EQUILIBRIUM IN-PLANE LATTICE CONSTANT OF A FREE-STANDING NITRIDE SUPERLATTICE

1. Statement

A flat, free-standing stack of coherent c-plane wurtzite layers has one common in-plane lattice constant a. Layer i has thickness tᵢ, relaxed in-plane lattice constant aᵢ and biaxial modulus Mᵢ. Zero net in-plane force gives

a = Σ Mᵢtᵢ / Σ (Mᵢtᵢ/aᵢ),   (1)

with

M = C₁₁ + C₁₂ − 2C₁₃²/C₃₃   (2)

for each layer. Thus 1/a is the mean of the values 1/aᵢ with weights Mᵢtᵢ. To first order in the lattice mismatch this equals

a ≈ Σ Mᵢtᵢaᵢ / Σ Mᵢtᵢ.   (3)

For two kinds of layer, the first-order result lies between the thickness average of the lattice constants and the relaxed constant of the stiffer layer, if both the moduli and the relaxed constants differ.

2. Conventions and premises

The z axis is the c axis, normal to the layers, and x and y lie in the plane. Tensile stress and strain are positive. The strain of a layer is measured from its own relaxed state at the temperature of the membrane:

εᵢ = (a − aᵢ)/aᵢ.   (4)

Stress is force per area of the membrane as it stands, and tᵢ is the layer thickness in that same state. The sums run over all layers.

The premises are:

(a) Each layer is homogeneous and obeys Hooke's law with the hexagonal stiffness constants C₁₁, C₁₂, C₁₃, C₃₃ and C₄₄. Stress caused by electric fields through the piezoelectric effect is left out of the model.

(b) The elastic energy is positive for every non-zero strain.

(c) The interfaces are coherent: the in-plane atomic nets of all layers match cell by cell, and the relaxed nets have parallel axes.

(d) The top and bottom faces and the side edges carry no traction, and no body force acts.

(e) Within each layer, stress and strain are uniform. The zones near the side edges are left out of the model.

(f) The sequence of layers is mirror-symmetric about the mid-plane in thickness, modulus and relaxed lattice constant.

A superlattice of two alternating layers meets premise (f) if it begins and ends with half of the same barrier layer. Its total thickness of each material is then a whole number of periods times the thickness in one period. This common number cancels between numerator and denominator of (1), so the sums may be taken over a single period.

3. Proof

Step 1: the stress normal to the layers vanishes.
Since the stresses do not vary along x and y, equilibrium along z reduces to ∂σ_z/∂z = 0. Traction is continuous across each interface, so σ_z has one value throughout the stack. The free faces set this value to zero. The same argument applied to the x and y components of equilibrium gives σ_xz = σ_yz = 0. Premise (b) implies C₄₄ > 0, so the shear strains ε_xz and ε_yz vanish too.

Step 2: the in-plane strain is the same in all in-plane directions.
By premise (c), all layers share one deformed in-plane net. Choose x and y along the principal axes of its stretch, and let a_x and a_y be the lattice constants that correspond to the stretches along these axes. In layer i the strains are

ε_x = (a_x − aᵢ)/aᵢ,   ε_y = (a_y − aᵢ)/aᵢ.

Hexagonal stiffness is isotropic in the basal plane, so Hooke's law keeps its form for this choice of axes:

σ_x = C₁₁ε_x + C₁₂ε_y + C₁₃ε_z,
σ_y = C₁₂ε_x + C₁₁ε_y + C₁₃ε_z,
σ_z = C₁₃ε_x + C₁₃ε_y + C₃₃ε_z.

Subtracting the second line from the first gives

σ_x − σ_y = (C₁₁ − C₁₂)(ε_x − ε_y) = (C₁₁ − C₁₂)(a_x − a_y)/aᵢ.

Now cut the membrane by a plane normal to x. The part between the cut and the free edge is at rest, and the cut is the one surface of this part that can carry a load. The total force on the cut is therefore zero, which for uniform layers means Σ σ_x,i tᵢ = 0. A cut normal to y gives Σ σ_y,i tᵢ = 0. The difference of the two conditions is

(a_x − a_y) Σ (C₁₁ − C₁₂)ᵢ tᵢ/aᵢ = 0.

The strain ε_x = e, ε_y = −e, ε_z = 0 has the energy density (C₁₁ − C₁₂)e². Premise (b) makes this positive, so every term of the sum is positive. Hence a_x = a_y = a, and both in-plane strains equal εᵢ of (4).

Step 3: the biaxial modulus.
With ε_x = ε_y = ε and σ_z = 0, the third line of Hooke's law gives

ε_z = −2(C₁₃/C₃₃) ε.   (5)

Here C₃₃ > 0, because a pure strain ε_z has the energy density C₃₃ε_z²/2. Insertion of (5) into the first line gives

σ_x = (C₁₁ + C₁₂)ε − 2(C₁₃²/C₃₃)ε = Mε,

with M as in (2). The second line gives the same value for σ_y.

The work done per volume while the strain grows from zero to ε comes equally from the x and y directions:

u = ∫ 2Mε′ dε′ = Mε²,   (6)

with limits 0 and ε. The normal direction contributes nothing since σ_z = 0. Premise (b) then requires M > 0.

Step 4: the force balance.
The net in-plane force per length of cut, as a function of a trial lattice constant b, is

N(b) = Σ Mᵢtᵢ(b/aᵢ − 1) = b Σ (Mᵢtᵢ/aᵢ) − Σ Mᵢtᵢ.

Setting N(a) = 0 and solving this linear equation gives (1). Subtracting N(a) = 0 from N(b) gives

N(b) = (b − a) Σ (Mᵢtᵢ/aᵢ).   (7)

The sum is positive, so the root is unique. A membrane stretched beyond a is in net tension, and one compressed below a is in net compression. The net force thus opposes the change in both cases.

Step 5: the flat state carries no bending moment.
Measure z from the mid-plane. By premise (f), the in-plane stress σ(z) = M(z)[a/a_r(z) − 1] is an even function of z, where a_r(z) is the local relaxed lattice constant. The bending moment per length is the integral of zσ(z) through the thickness. Its integrand is odd, so the moment vanishes. The flat membrane satisfies both force and moment balance, which completes the proof of (1).

4. First-order form and the elastic energy

The energy of the same stack leads to (3) and shows how the choice of reference state enters. Let Tᵢ be the relaxed thickness of layer i. Coherence gives every layer the same number n of in-plane cells. The relaxed area of layer i is n(√3/2)aᵢ², and its relaxed volume is this area times Tᵢ. If (6) is taken as energy per relaxed volume, the total energy at the trial constant b is

U(b) = n(√3/2) Σ MᵢTᵢaᵢ² [(b − aᵢ)/aᵢ]² = n(√3/2) Σ MᵢTᵢ(b − aᵢ)².

The factors aᵢ² cancel because a layer with a larger relaxed cell also has a larger relaxed area. The derivative of U vanishes at

ā = Σ MᵢTᵢaᵢ / Σ MᵢTᵢ,   (8)

and the second derivative is positive, so ā is the minimum.

To compare ā with a, write (1) as an arithmetic mean:

a = Σ (Mᵢtᵢ/aᵢ)aᵢ / Σ (Mᵢtᵢ/aᵢ).   (9)

The thickness in the membrane is tᵢ = Tᵢ(1 + ε_z,i). Multiplying all weights in (9) by ā leaves the mean unchanged and turns them into MᵢTᵢ(1 + hᵢ), where

1 + hᵢ = (1 + ε_z,i) ā/aᵢ.

Subtract ā from the mean and use Σ MᵢTᵢ(aᵢ − ā) = 0, which is (8) rearranged. The result is

a − ā = Σ MᵢTᵢhᵢ(aᵢ − ā) / Σ MᵢTᵢ(1 + hᵢ).   (10)

Both a and ā are means of the aᵢ with positive weights, so both lie within the range of the aᵢ. The strains εᵢ, the strains ε_z,i from (5) and the numbers hᵢ are therefore of first order in the mismatch. The differences aᵢ − ā are of first order as well. Equation (10) then makes a − ā a second-order quantity. The force balance with current dimensions and the energy minimum with relaxed dimensions agree to first order.

Replacing Tᵢ by tᵢ in (8) changes the weights by a relative amount of first order. By the same argument the mean changes in second order, which gives (3).

5. Two kinds of layer

Let W₁ = M₁t₁ and W₂ = M₂t₂. Equation (1) becomes

a = (W₁ + W₂)a₁a₂ / (W₁a₂ + W₂a₁).

Insertion into (4) gives the strains

ε₁ = W₂(a₂ − a₁)/(W₁a₂ + W₂a₁),
ε₂ = W₁(a₁ − a₂)/(W₁a₂ + W₂a₁).   (11)

The strains have opposite signs, and their magnitudes are in the inverse ratio of the products of modulus and thickness. The stresses satisfy σ₁t₁ = −σ₂t₂, so their magnitudes are in the inverse ratio of the thicknesses.

The pull of the moduli follows from a comparison with the thickness average

a_t = (t₁a₁ + t₂a₂)/(t₁ + t₂).

Put Kᵢ = Mᵢ/aᵢ. By (9), a is the mean of a₁ and a₂ with weights K₁t₁ and K₂t₂. Bringing a and a_t to a common denominator gives

a − a_t = t₁t₂(K₁ − K₂)(a₁ − a₂) / [(t₁ + t₂)(K₁t₁ + K₂t₂)].   (12)

The equilibrium constant is therefore displaced from the thickness average towards the layer with the larger ratio M/a. The factor a₁ − a₂ is already of first order in the mismatch. At first order the two ratios may thus be evaluated with one common lattice constant, which cancels:

a − a_t ≈ t₁t₂(M₁ − M₂)(a₁ − a₂) / [(t₁ + t₂)(M₁t₁ + M₂t₂)].

In this order the displacement is towards the layer with the larger modulus. If that layer also has the smaller relaxed constant, it has the larger M/a, and the direction follows from (12) without expansion.

6. Further consequences

Limit of one dominant layer. If t₁ grows while all other thicknesses stay fixed, numerator and denominator of (1) are dominated by M₁t₁ and M₁t₁/a₁. Hence a tends to a₁.

Common scale of the moduli. Multiplying every Mᵢ by the same factor leaves (1) unchanged. The equilibrium constant depends on the ratios of the moduli, whereas the stresses Mᵢεᵢ are multiplied by the factor.

Composition rule. Let a group of layers have total weight W = Σ Mᵢtᵢ and let a_g be the constant that (1) gives for this group alone. Then Σ (Mᵢtᵢ/aᵢ) = W/a_g. In the sums of a larger stack, the group can be replaced by one layer with weight W and relaxed constant a_g. The order of the layers does not enter the force balance. It enters the moment balance, where premise (f) settles it.

Graded layers. If modulus and relaxed constant vary continuously with z, divide the stack into thin slices and let their thickness go to zero. The sums become integrals through the thickness:

a = ∫ M(z) dz / ∫ [M(z)/a_r(z)] dz.

7. Numerical illustration: an AlGaN/GaN barrier membrane

Consider a free-standing superlattice with GaN layers of 10 nm and AlGaN barriers of 20 nm. The two outermost barriers have half this thickness, so premise (f) holds. Index 1 denotes GaN and index 2 the barrier.

For GaN, the compiled values of Oses (2018) are C₁₁ = 390 GPa and C₃₃ = 398 GPa. The model is completed by the assumed values C₁₂ = 140 GPa and C₁₃ = 100 GPa for GaN, an assumed biaxial modulus M₂ = 500 GPa for the barrier, and assumed relaxed constants a₁ = 3.19 Å and a₂ = 3.17 Å. The results below are those of this model.

Equation (2) gives M₁ = 479.7 GPa. The weights are W₁ = 4797 N/m and W₂ = 1.000 × 10⁴ N/m. From (1), the equilibrium in-plane lattice constant is

a = 3.17646 Å.

The thickness average is a_t = 3.17667 Å. The equilibrium constant lies below it by 2.1 × 10⁻⁴ Å. This is the direction of the barrier, which in the model has both the larger modulus and the smaller relaxed constant.

The strains and stresses are:

GaN: ε₁ = −0.425 %, σ₁ = −2.04 GPa
Barrier: ε₂ = 0.204 %, σ₂ = 1.02 GPa

The GaN layers are compressed in the plane and the barriers are stretched. By (5), the GaN layers expand along c by 0.213 %. In each period the GaN layer carries a force per length of −20.4 N/m and the barrier carries 20.4 N/m. Their sum is zero, as the free edges require.

As the GaN layers are made thicker, their compressive stress weakens and the tensile stress in the barriers grows; at equal thicknesses the two stresses are equal and opposite. The figure shows σ₁ and σ₂ against the GaN thickness t₁, with the barrier thickness held at 20 nm and the moduli and relaxed constants of the model unchanged.

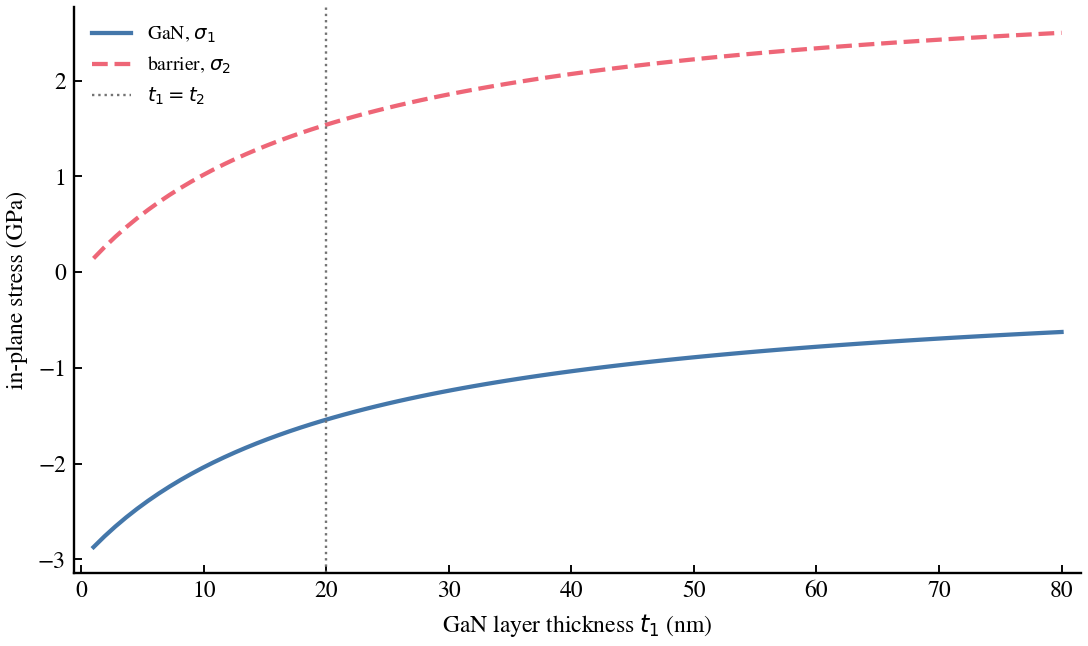

